GALLIUM VACANCIES AND THE FERMI-LEVEL POLYNOMIAL: MARGIN COMMENTS ON THE STEP FROM E_F TO n

The line under comment

C = C₀ Σ_q A_q (n/n_i)^(−q)

C is the total concentration of a point defect and C₀ that of its neutral state. The charge q is counted in units of the elementary charge, so an extra electron contributes −1. A_q is the ratio of charge state q to the neutral state in the intrinsic crystal, degeneracies included, with A₀ = 1. n is the electron concentration and n_i its intrinsic value, both at the annealing temperature T.

The defect is the gallium vacancy in silicon-doped gallium arsenide at 1100 K under a fixed arsenic pressure. The model gives the vacancy the charges 0, −1, −2 and −3 and counts silicon as the donor that supplies the electrons. The comments examine one assumption: that the electrons obey Boltzmann statistics.

1. On "C₀ is fixed"

A neutral vacancy forms when an arsenic atom from the vapour extends the crystal by one arsenic site and one empty gallium site:

½ As₂(gas) ⇌ As(on its site) + V(neutral).

For an ideal vapour and dilute vacancies, the law of mass action gives C₀ = K(T) P^(1/2), with P the pressure of As₂. No electron appears in the reaction, so E_F does not enter K. Fixed T and P therefore fix C₀ at every doping level for which the vacancies stay dilute and their neutral formation free energy stays the same.

2. On "charge state q carries the factor e^(−qu)"

The neutral vacancy turns into charge state q by giving q electrons to the crystal; a negative q means that it takes |q| electrons. Equilibrium requires

μ(V, neutral) = μ(V, charge q) + q E_F.

For dilute defects on N_s sites, μ(V, charge q) = G_q + kT ln[C_q/(N_s g_q)]. Here g_q is the degeneracy, and G_q is the free energy without the site and degeneracy terms. Solving for the ratio gives

C_q/C₀ = (g_q/g₀) exp[−(G_q − G₀ + qE_F)/kT].

Let E_i be the Fermi level at which n = p = n_i, where p is the hole concentration, and let u = (E_F − E_i)/kT. The ratio at u = 0 is A_q by definition. Hence

C_q/C₀ = A_q e^(−qu), and C = C₀ Z(u) with Z(u) = Σ_q A_q e^(−qu).

The premises are dilute defects and values of G_q and band edges that do not shift with doping. The statistics of the band electrons have not been used.

3. On "the slope is −⟨q⟩ and the curvature is the variance"

The fraction of vacancies in charge state q is A_q e^(−qu)/Z. One derivative of ln Z brings down a factor −q under the sum, so at fixed T

d ln C/du = −⟨q⟩.

A second derivative acts on the numerator and on Z:

d² ln C/du² = ⟨q²⟩ − ⟨q⟩².

A variance is not negative, so ln C is convex in u. At fixed T, u differs from E_F/kT by a constant, so both derivatives are the same with respect to E_F/kT. This part of the result also survives without Boltzmann electrons, because it follows from comment 2 alone.

4. On "replace e^u by n/n_i": here the assumption enters

Take one isotropic parabolic conduction band with edge E_c and effective mass m_c, and let η = (E_F − E_c)/kT. Summing the Fermi occupation over the density of states gives

n = N_c F(η), with F(η) = (2/√π) ∫₀^∞ √x dx/(1 + e^(x−η)),

N_c = 2 [m_c kT/(2πħ²)]^(3/2).

Boltzmann statistics drop the 1 in the denominator. Then F(η) becomes e^η, n is proportional to e^(E_F/kT), and n/n_i = e^u. This replacement turns a polynomial in e^u into a polynomial in n/n_i.

5. On what stands there without the replacement

Define γ(n) = N_c e^η/n = e^η/F(η). Boltzmann statistics correspond to γ = 1. Because e^η = γ(n) n/N_c holds at E_F and at E_i alike,

e^u = (n/n_i) γ(n)/γ(n_i) = (n/n_i) e^δ, with δ = ln γ(n) − ln γ(n_i).

The total becomes

C = C₀ Σ_q A_q (n/n_i)^(−q) e^(−qδ).

Each charge state receives its own factor. The neutral state receives none, and a vacancy of charge −3 receives the cube of the factor for charge −1.

6. On the sign of δ

Write f = 1/(1 + e^(x−η)) for the occupation. Its derivative with respect to η is f(1 − f), so

F′(η) = (2/√π) ∫₀^∞ √x f(1 − f) dx.

Since f(1 − f) is smaller than f at every x, F′ < F. Therefore

d ln γ/dη = 1 − F′/F > 0.

γ rises with n, and δ is positive whenever n exceeds n_i. In n-type material the Fermi level lies higher than ln(n/n_i) suggests, and acceptor-like vacancies are more numerous than the polynomial in n/n_i says.

7. On the first coefficient

Let z = e^η and y = n/N_c. For z < 1 the occupation is a geometric series,

f = z e^(−x) − z² e^(−2x) + z³ e^(−3x) − …

The integral (2/√π) ∫₀^∞ √x e^(−mx) dx equals m^(−3/2), so

y = z − z²/√8 + z³/(3√3) − …

To invert, insert z = y + αy² + βy³ and collect powers of y:

y²: α − 1/√8 = 0, so α = 1/√8.
y³: β − 2α/√8 + 1/(3√3) = 0, so β = 1/4 − 1/(3√3).

Division by y gives γ = 1 + y/√8 + βy² + …, and the logarithm is

ln γ = y/√8 + [3/16 − 1/(3√3)] y² + …

The bracket has the value −0.00495, against 0.354 for the first coefficient. The two parts of the bracket nearly cancel, which makes the logarithm the convenient quantity to expand.

8. On the subtraction of n_i

A_q was defined in the intrinsic crystal, whose electrons obey the same Fermi statistics. Their factor γ(n_i) is therefore already contained in the relation between E_i and n_i. To first order in the concentrations,

δ = (n − n_i)/(√8 N_c).

The correction vanishes at n = n_i, as it must if the polynomial is to return C = C₀ Σ_q A_q there. Writing n/(√8 N_c) without the subtraction would change the intrinsic ratios themselves.

9. On the correction to the total

Let C_B be the value from the polynomial in n/n_i. Then ln(C/C_B) = ln Z(ln(n/n_i) + δ) − ln Z(ln(n/n_i)). The slope from comment 3 gives, to first order,

ln(C/C_B) = −⟨q⟩_B (n − n_i)/(√8 N_c).

The index B means that the mean charge is taken from the uncorrected polynomial. The formula holds for either sign of charge: at n > n_i negative defects gain and positive defects lose.

The full change is the integral of −⟨q⟩ over an interval of length δ. For the vacancy, −⟨q⟩ does not fall as u rises, because its derivative is the variance, and it cannot exceed 3. For n > n_i this gives the bounds

−⟨q⟩_B δ ≤ ln(C/C_B) ≤ 3δ,

where δ is the full value from comment 5.

10. On the size in the doped crystal

The model needs five parameters. The assumed effective mass is m_c = 0.07 electron masses, and the assumed intrinsic concentration is n_i = 10¹⁷ cm⁻³. The assumed intrinsic ratios are A₋₁ = 2, A₋₂ = 2 and A₋₃ = 0.5. The results below belong to this model.

At 1100 K the effective density of states is N_c = 3.26 × 10¹⁸ cm⁻³. The electron concentration is prescribed at the annealing temperature, so no neutrality condition has to be solved. For each value, F(η) = n/N_c is solved for η to obtain the full ratio C/C_B. The first-order ratio is the exponential of the formula in comment 9.

n = 5 × 10¹⁷ cm⁻³: −⟨q⟩_B = 2.41; first order 1.11; full 1.11
n = 10¹⁸ cm⁻³: −⟨q⟩_B = 2.66; first order 1.30; full 1.30
n = 2 × 10¹⁸ cm⁻³: −⟨q⟩_B = 2.82; first order 1.79; full 1.78

At the highest of these concentrations the Boltzmann polynomial misses 43.9 percent of the vacancies that the model contains. There η = −0.275, which is negative, so the series in comment 7 converges at all three concentrations.

11. On why a modest shift of E_F makes a large change in C

At n = 2 × 10¹⁸ cm⁻³ the full δ is 0.204. The Fermi level therefore lies 19.3 meV higher than the Boltzmann relation places it. A singly negative vacancy would gain a factor e^δ = 1.23. A triply negative one gains e^(3δ) = 1.84. The total gains 1.78, a value between these two, because the vacancy population is a mixture of charge states.

The second term of the series contributes −0.00185 to δ, while the first contributes 0.206. The first-order ratio in comment 10 agrees with the full one to within 1 percent in each of the three lines.

12. On absorbing the correction into A_q

The corrected sum has the old form if A_q is replaced by A_q e^(−qδ). This replacement depends on n through δ, so it does not produce a new set of constants. Suppose that C₋₃/C₀ is known at n = 2 × 10¹⁸ cm⁻³ and is divided by (n/n_i)³ to obtain A₋₃. The quotient is too large by e^(3δ), and the model value 0.5 would be reported as 0.922. Dividing by e^(3u), with u from the solved Fermi level, returns the intrinsic ratio.

13. On reading a charge from the slope against ln n

Comment 3 gives the slope against E_F/kT. Against ln n the chain rule adds a factor:

d ln C/d ln n = −⟨q⟩ g, with g = dη/d ln n = F(η)/F′(η).

Comment 6 proved F′ < F, so g > 1. To first order, g = 1 + n/(√8 N_c).

At n = 2 × 10¹⁸ cm⁻³ the mean charge at the true Fermi level is −2.85, and g = 1.21. The slope against ln n is therefore 3.46. This exceeds 3, although no vacancy in the model carries more than three extra electrons. The excess comes from the relation between n and E_F and does not indicate a fourth charge state.

The electron concentration n is varied from 10¹⁷ to 2 × 10¹⁸ cm⁻³ in the plot of both slopes of ln C, with T = 1100 K, n_i = 10¹⁷ cm⁻³, m_c = 0.07 electron masses, A₋₁ = 2, A₋₂ = 2 and A₋₃ = 0.5 held fixed. The slope against E_F/kT stays below 3, while the slope against ln n crosses that line. The gap between the two curves widens as n rises.

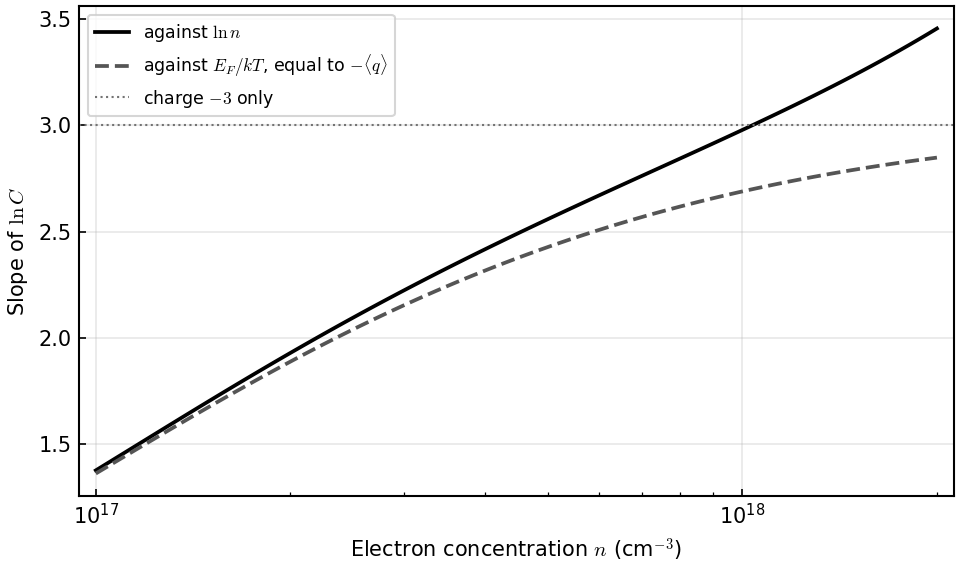

14. On convexity against ln n

Differentiating the slope once more with respect to ln n gives

d² ln C/d(ln n)² = g² (⟨q²⟩ − ⟨q⟩²) − ⟨q⟩ dg/d ln n.

With g = 1 + n/(√8 N_c), the derivative dg/d ln n is n/(√8 N_c). To first order in n/N_c, with the averages taken at the true Fermi level,

d² ln C/d(ln n)² = (⟨q²⟩ − ⟨q⟩²)[1 + 2n/(√8 N_c)] − ⟨q⟩ n/(√8 N_c).

At n = 2 × 10¹⁸ cm⁻³ the first part is 0.201 and the second is 0.617. Most of this curvature comes from the electron statistics and not from the spread of vacancy charges.

For a defect with the single charge +1 the variance is zero and the second part is negative. Its ln C is then concave in ln n, while it remains a straight line in E_F/kT. The convexity theorem belongs to the Fermi level and does not carry over to ln n.

15. On writing the same polynomial with holes

Suppose that the holes obey Boltzmann statistics at both E_i and E_F. Then p/n_i = e^(−u), and comment 2 gives

C = C₀ Σ_q A_q (p/n_i)^q.

This form needs no correction for degenerate electrons. It agrees with the polynomial in n/n_i when np = n_i². With the Fermi statistics of comment 5, the product is instead

np = n_i² e^(−δ).

At n = 2 × 10¹⁸ cm⁻³ the hole concentration is thus 0.815 times n_i²/n. Computing p from n_i²/n and inserting it in the hole form would bring the Boltzmann error back.

16. On a doping limit for the uncorrected polynomial

Let the tolerated error of the total be 10 percent, measured as the excess of C over C_B. The upper bound in comment 9 keeps the error below this value if 3δ < ln(1 + ε), where ε is the tolerance as a fraction. With δ to first order, the condition becomes

n < n_i + (√8/3) N_c ln(1 + ε).

For the model the limit is n = 3.93 × 10¹⁷ cm⁻³. Solving for the Fermi level at this concentration gives C/C_B = 1.076, which is inside the tolerance. N_c is proportional to (m_c T)^(3/2), so at a given excess n − n_i a lighter conduction band or a lower annealing temperature raises the first-order δ.

17. On the corrected line

For one parabolic band, dilute vacancies, fixed C₀ and doping-independent energies, the total with the first correction is

C = C₀ Σ_q A_q (n/n_i)^(−q) exp[−q(n − n_i)/(√8 N_c)].

The sum in e^u keeps its form, with slope −⟨q⟩ and the variance as its curvature. The exponential repairs the translation from the Fermi level to the electron concentration.